The attempt in section 3 is wrong. It takes the integral of u erfc(ωu) from 0 to ∞ as 1/(2ω²), where the correct value is 1/(4ω²). It therefore doubles the short-range exchange energy at large ω and predicts a false ω⁻² approach of the screened hybrid HSE (Heyd–Scuseria–Ernzerhof) to the semilocal functional PBE (Perdew–Burke–Ernzerhof). I label the three wrong equations W1 to W3; the equations with plain numbers are sound.

1. Conventions and premises

I use Hartree atomic units: energies in hartree, lengths in bohr, ω in 1/bohr. The Coulomb interaction at distance u is split as

1/u = erfc(ωu)/u + erf(ωu)/u,

and the first piece is the short-range one. Thus ω = 0 makes the whole interaction short-range, and ω → ∞ switches the short-range piece off. I evaluate every functional on the same fixed determinant, so differences between functionals contain no relaxation of the orbitals. Integrals over u, q and t run from 0 to ∞.

For a finite system I take real occupied orbitals φ_iσ, with spin σ = ↑, ↓, and define

γ_σ(r, r′) = Σ_i φ_iσ(r) φ_iσ(r′),
n_σ(r) = γ_σ(r, r),
τ_σ(r) = ½ Σ_i |∇φ_iσ|².

I assume that each product of two orbitals is square integrable, and that its gradient is too. For the uniform gas, energies and integrals over r are meant per unit volume.

Let ⟨…⟩ be the average over the directions of a unit vector e. The spherically averaged exchange hole and its density-weighted sum are

h_σ(r, u) = −⟨γ_σ(r, r + ue)²⟩/n_σ(r),
P(u) = −Σ_σ ∫ n_σ(r) h_σ(r, u) d³r.   (1)

The short-range exchange energy is half the interaction of the density with its hole:

E_sr(ω) = −½ ∫ 4πu² P(u) [erfc(ωu)/u] du = −2π ∫ u erfc(ωu) P(u) du.   (2)

The on-top value of the hole is h_σ(r, 0) = −n_σ(r), so

P(0) = P₀ = ∫ (n↑² + n↓²) d³r.   (3)

With the hole of the determinant, (2) is the Hartree–Fock expression E_sr^HF. With a semilocal model hole for PBE it is E_sr^PBE. I require four things of the model hole:

(i) Its on-top value is −n_σ.
(ii) Its P(u) is bounded and equals P₀ − Cu² + o(u²) at small u, with a finite C.
(iii) At ω = 0 its integral (2) converges absolutely to the PBE exchange energy E_x^PBE.
(iv) At constant density it is the hole of the uniform gas.

HSE replaces a fraction a of the short-range PBE exchange by its Hartree–Fock counterpart and keeps the long-range exchange and the correlation of PBE. Hence

Δ(ω) = E_HSE − E_PBE = a [E_sr^HF(ω) − E_sr^PBE(ω)].   (4)

I take a = 0.25. The unscreened hybrid PBE0 is defined by E_PBE0 − E_PBE = a (E_x^HF − E_x^PBE), with the same a and the full exchange energies.

My test system is the fully polarised hydrogen atom with a fixed point nucleus. Its orbital is exp(−r)/√π, so

n↑ = n = exp(−2r)/π,   n↓ = 0,   P₀ = ∫ n² d³r = 1/(8π).

2. The semilocal part, done in momentum space

The function erf(ωu)/u is the potential of a unit Gaussian charge proportional to exp(−ω²u²), whose Fourier transform is exp(−q²/(4ω²)). Poisson's equation then gives the transform of the short-range interaction:

v(q) = (4π/q²) [1 − exp(−q²/(4ω²))].   (5)

In the uniform gas the electrons of spin σ fill a sphere of radius k_σ = (6π²n_σ)^(1/3), and their hole is −n_σ J(k_σu), with

J(z) = 9 (sin z − z cos z)²/z⁶ = 1 − z²/5 + …

The transform of γ_σ² is n_σ times the fractional overlap of two Fermi spheres whose centres lie q apart. With x = q/(2k_σ), this overlap is 1 − 3x/2 + x³/2 up to x = 1 and zero beyond. Parseval's theorem and (5) give the energy per volume of one spin as

−(3/(4π)) k_σ n_σ A(k_σ/ω) = −(9π/2) (n_σ²/k_σ²) A(k_σ/ω),   (6)

where

A(y) = (8/3) ∫₀¹ (1 − 3x/2 + x³/2) [1 − exp(−x²y²)] dx
     = 2 Σ_(m≥1) (−1)^(m+1) y^(2m)/[(2m + 1)(m + 2)!]
     = y²/9 − y⁴/60 + …   (7)

The overlap is positive for x < 1 and integrates to 3/8, so A rises strictly from 0 at y = 0 to 1 as y → ∞. The local spin-density approximation, LSDA, is the integral of (6) over space with the local densities, summed over spin.

To get numbers for PBE I assume the model hole −n_σ J(K_σu), with

K_σ = k_σ/√F,   F = 1 + κ − κ/(1 + μs²/κ),   s = |∇n_σ|/(2k_σn_σ).

Here F is the PBE enhancement factor, with the assumed parameters κ = 0.804 and μ = 0.2195. Since K_σ enters the integral over u just as k_σ does in the gas,

E_sr^PBE = −(9π/2) Σ_σ ∫ (n_σ²/K_σ²) A(K_σ/ω) d³r,   (8)

and setting F = 1 returns LSDA.

Premise (i) follows from J(0) = 1, and (iv) from F = 1 at s = 0. At ω = 0 the energy density in (8) is −(3/(4π)) k_σ n_σ F, which is that of PBE exchange, so (iii) holds. Because J is the transform of a non-negative overlap, 0 ≤ 1 − J(z) ≤ z²/5, and (ii) holds whenever ∫ n_σ²K_σ² d³r is finite, as it is for hydrogen. This hole integrates to −F^(3/2); normalisation to −1 is not among the four premises. Every PBE number below that depends on the shape of the hole is a result of this assumed model.

The first term of (7) cancels K_σ from (8), which leaves

E_sr^PBE ≈ E_sr^LSDA ≈ −πP₀/(2ω²) at large ω.   (9)

3. The wrong attempt

For the Hartree–Fock part I stay in real space. At large ω the factor erfc(ωu) confines (2) to distances of order 1/ω, so I replace P(u) by P₀:

E_sr^HF ≈ −2πP₀M₁,   M₁ = ∫ u erfc(ωu) du.   (10)

The derivative of erfc(ωu) is −(2ω/√π) exp(−ω²u²), and ∫ u² exp(−ω²u²) du = √π/(4ω³). I integrate by parts, with a boundary term that vanishes at both ends, and write

M₁ = [u² erfc(ωu)]₀^∞ + (2ω/√π) ∫ u² exp(−ω²u²) du = 1/(2ω²).   (W1, wrong)

Putting this into (10) gives

E_sr^HF ≈ −(π/ω²) ∫ (n↑² + n↓²) d³r = −πP₀/ω².   (W2, wrong)

Subtracting (9) and multiplying by a gives

Δ ≈ −aπP₀/(2ω²).   (W3, wrong)

For hydrogen the attempt yields E_sr^HF ≈ −1/(8ω²) and Δ ≈ −a/(16ω²). Its false conclusion is that LSDA and PBE recover half of the short-range exchange at large ω, and that HSE approaches PBE from below as ω⁻².

4. The symptom

The uniform gas gives the mistake away. Step (10) uses the on-top value of the hole and no other property of the system, so it applies to the gas per unit volume. There, by premise (iv), the Hartree–Fock hole and the model hole are the same function, and (4) must vanish at every ω. Yet W3 gives −aπ(n↑² + n↓²)/(2ω²), which is not zero. I have computed one quantity in two ways and obtained answers a factor of 2 apart, so either (9) or W2 is at fault.

Hydrogen decides between them. With one orbital, γ(r, r′)² = n(r)n(r′), and the transform of the density is (1 + q²/4)⁻². Parseval's theorem with (5) and q = 2t gives

E_sr^HF = −(2/π) ∫ [1 − exp(−t²/ω²)]/(1 + t²)⁴ dt.   (11)

The integrals I need are

∫ dt/(1 + t²)⁴ = 5π/32,
∫ t² dt/(1 + t²)⁴ = ∫ t⁴ dt/(1 + t²)⁴ = π/32.

The first gives E_x^HF = −5/16 at ω = 0. For ξ > 0 we have ξ − ξ²/2 < 1 − exp(−ξ) < ξ, and with ξ = t²/ω² the other two give

−1/(16ω²) < E_sr^HF < −1/(16ω²) + 1/(32ω⁴)   (12)

for every ω > 0. Thus ω²E_sr^HF stays above −1/16, whereas W2 has it tend to −1/8. A term of higher order in 1/ω cannot close this gap.

Both (9) and (11) rest on (5), so I also want a check that bypasses (5). For hydrogen, P(u) is the overlap of two exponential densities a distance u apart:

P(u) = exp(−2u) (1 + 2u + 4u²/3)/(8π).   (13)

At ω = 8, direct quadrature of (2) with (13) gives −0.9691 millihartree, and (11) gives the same value, −0.9691 millihartree. W2 gives −1.953 millihartree. The fault lies in the real-space attempt.

5. The faulty line

The faulty line is W1. The antiderivative of u is u²/2, and I used u². With the half restored,

M₁ = [(u²/2) erfc(ωu)]₀^∞ + (ω/√π) ∫ u² exp(−ω²u²) du = 1/(4ω²).

The same step for any power p ≥ 0 gives

M_p = ∫ u^p erfc(ωu) du = Γ(p/2 + 1)/[(p + 1) √π ω^(p+1)],

and the two moments I need are

M₁ = 1/(4ω²),   M₃ = 3/(16ω⁴).   (14)

As a check, 4πM₁ is the volume integral of erfc(ωu)/u and must equal v(0). The limit q → 0 of (5) is π/ω², which agrees with (14); W1 would make it 2π/ω².

Had I used W1 for both parts of (4), the two doubled terms would have cancelled. I would then have found no ω⁻² term in Δ while holding two wrong energies. The cancellation in Δ therefore tests the equality of the on-top values and leaves M₁ untested, whereas the bound (12) tests M₁ itself.

6. The mended derivation

I now keep the next term of P(u) and control the remainder. For one spin let ρ_ij = φ_iφ_j, so that γ(r, r′)² = Σ_ij ρ_ij(r)ρ_ij(r′). Any square-integrable real ρ obeys

∫ ρ(r) ρ(r + ue) d³r = ∫ ρ² d³r − ½ ∫ [ρ(r + ue) − ρ(r)]² d³r.

By the Cauchy–Schwarz inequality, the last integral is at most u² ∫ (e·∇ρ)² d³r. Divided by u², it tends to ∫ (e·∇ρ)² d³r as u → 0. The average over e turns (e·∇ρ)² into |∇ρ|²/3. Summing over pairs of orbitals and over spins, I get

P(u) = P₀ − u² g(u),   0 ≤ g(u) ≤ C^HF,   g(u) → C^HF as u → 0,

with C^HF = (1/6) Σ_σ Σ_ij ∫ |∇ρ_ij|² d³r. There is no term linear in u. The argument needs square-integrable first derivatives and no higher ones, so it covers the nuclear cusp of hydrogen.

The product rule, together with Σ_i φ_i∇φ_i = ∇n_σ/2, gives Σ_ij |∇ρ_ij|² = 4n_στ_σ + |∇n_σ|²/2. Therefore

C^HF = (1/12) Σ_σ ∫ (|∇n_σ|² + 8n_στ_σ) d³r.   (15)

By (1), 2C^HF is the density-weighted curvature of the hole at u = 0. For the assumed model hole, the expansion of J gives instead

C^PBE = (1/5) Σ_σ ∫ n_σ²K_σ² d³r,   (16)

and C^LSDA is the same expression with k_σ in place of K_σ. In the gas ∇n_σ = 0 and τ_σ = (3/10) k_σ²n_σ, so (15) and (16) coincide there, as (iv) requires.

I insert P = P₀ − u²g into (2), use M₁ for the first part, and put t = ωu in the second:

E_sr = −πP₀/(2ω²) + (2π/ω⁴) ∫ t³ erfc(t) g(t/ω) dt.

The function g is bounded, for the determinant by the argument above and for a model hole by premise (ii). Dominated convergence and (14) send the last integral to 3C/16 as ω → ∞, with the C of the hole in question. The mended result is

E_sr(ω) = −(π/(2ω²)) ∫ (n↑² + n↓²) d³r + 3πC/(8ω⁴) + o(ω⁻⁴).   (17)

The first term depends on the spin densities alone and agrees with (9). LSDA thus reproduces the leading term of Hartree–Fock short-range exchange, for inhomogeneous densities as well as for the gas, and so does any model hole that obeys (i) and (ii). The shape of the hole first enters at order ω⁻⁴, through its curvature.

For hydrogen |∇n|² = 4n² and τ = n/2, so (15) gives C^HF = (2/3)P₀ = 1/(12π). Expanding (13) gives P(u) = (1 − 2u²/3 + …)/(8π), with the same curvature. Equation (17) becomes

E_sr^HF = −1/(16ω²) + 1/(32ω⁴) + o(ω⁻⁴),   (18)

and its two coefficients are those that the momentum-space route gave in (12).

The figure compares the integral (11) for hydrogen with the mended expansion (18) and with the wrong result W2, each multiplied by ω² so that a pure ω⁻² law is a horizontal line. The integral stays between the one-term and two-term forms of (18), as (12) requires, and settles on −1/16 as ω grows. W2 lies at −1/8, twice as far below zero, and the integral never approaches it.

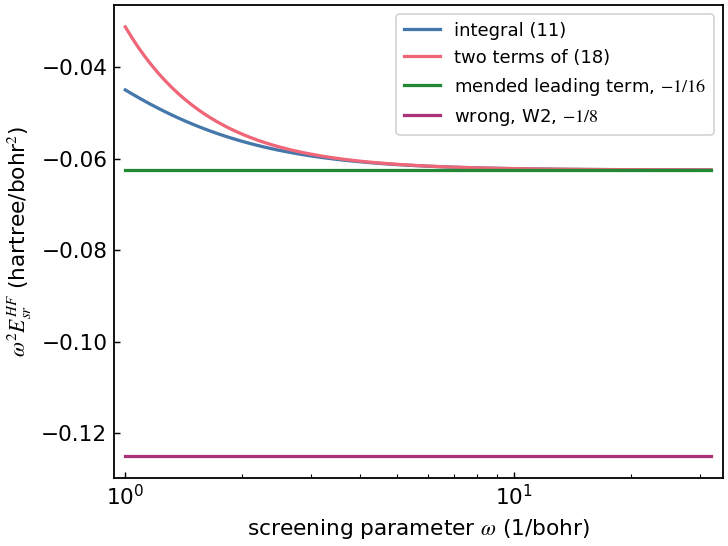

7. The two limits of HSE, and the uniform gas

At large ω the on-top terms cancel in (4), because both holes have the same P₀. What remains is

Δ(ω) = (3πa/(8ω⁴)) (C^HF − C^PBE) + o(ω⁻⁴).   (19)

HSE therefore tends to PBE as ω⁻⁴ when the two curvatures differ, and faster when they are equal. The sign of the ω⁻⁴ term is the sign of C^HF − C^PBE, so it depends on the model hole.

As ω → 0, erfc(ωu) rises to 1 at every u. In (2) the Hartree–Fock part tends to E_x^HF by monotone convergence, since its P is non-negative. The semilocal part tends to E_x^PBE by premise (iii) and dominated convergence. Hence

Δ(0) = a (E_x^HF − E_x^PBE) = E_PBE0 − E_PBE,   (20)

and HSE becomes PBE0.

For the uniform gas I let the two parts of (4) have separate parameters, ω₁ in the Hartree–Fock part and ω₂ in the PBE part. Premise (iv) and (6) give, per unit volume,

Δ = −(3a/(4π)) Σ_σ k_σ n_σ [A(k_σ/ω₁) − A(k_σ/ω₂)].   (21)

Since A is strictly increasing, the bracket has the same sign for each occupied spin and vanishes just when ω₁ = ω₂. For nonzero a and nonzero density, HSE thus equals PBE for the gas if and only if both parts share one ω. If premise (iv) is dropped, a shared ω leaves a residue, equal to a times the difference between the integrals (2) of the true gas hole and the model hole.

With separate parameters, both large, the leading term of (17) gives for a finite system as well as for the gas

Δ ≈ −(aπP₀/2) (1/ω₁² − 1/ω₂²).   (22)

Setting ω₁ = ω/√2 and ω₂ = ω turns (22) into W3. At leading order my slip is therefore the same as screening the Hartree–Fock part with ω/√2 while leaving the PBE part at ω. This explains why it spoiled the uniform gas.

8. The size of the error for hydrogen

The wrong leading term, −1/(8ω²), lies below the mended one by 1/(16ω²), an error as large as the mended term itself. The table compares both with the integral (11). Energies are in millihartree, and the last column is W2 divided by (11).

ω   |   integral (11)   |   wrong, W2   |   −1/(16ω²)   |   two terms of (18)   |   ratio
2   |   −14.06   |   −31.25   |   −15.62   |   −13.67   |   2.222
4   |   −3.793   |   −7.812   |   −3.906   |   −3.784   |   2.060
8   |   −0.9691   |   −1.953   |   −0.9766   |   −0.9689   |   2.015
16   |   −0.2437   |   −0.4883   |   −0.2441   |   −0.2437   |   2.004

For ω² > 1/2, the bounds (12) confine this ratio between 2 and 4ω²/(2ω² − 1). It tends to 2 as ω grows, whereas the ratio for a correct leading term tends to 1. At ω = 8, W2 overstates the magnitude of the energy by 101.5 percent, and the mended leading term overstates it by 0.77 percent.

For the hybrid I need the coefficient 3πC/8 of ω⁻⁴ in (17). In atomic units it is 0.03125 for Hartree–Fock, 0.02801 for LSDA and 0.02631 for the assumed PBE hole. Equation (19) then reads Δ ≈ b/ω⁴, with the positive model value b = 0.00123. The next table gives Δ in microhartree, the full value being computed from (4), (8) and (11).

ω   |   full Δ   |   wrong, W3   |   mended, b/ω⁴
2   |   25.0   |   −3910   |   77.2
4   |   3.44   |   −977   |   4.82
8   |   0.273   |   −244   |   0.301
16   |   0.0183   |   −61.0   |   0.0188

At the other end, (8) gives E_x^PBE = −0.3059 hartree against E_x^HF = −5/16 hartree. By (20), Δ(0) = −1.64 millihartree. This PBE0 value does not involve M₁ and is untouched by the slip. It is negative while b is positive, so with the assumed hole Δ changes sign between the two limits.

In E_sr^HF the slip costs a factor of 2. In Δ it destroys the cancellation of the leading terms, so W3 has the wrong power of ω and, for the assumed hole, the wrong sign. Its magnitude exceeds that of the full Δ by a factor of 894 at ω = 8 and 3330 at ω = 16, and at large ω this factor grows without bound as aω²/(16b).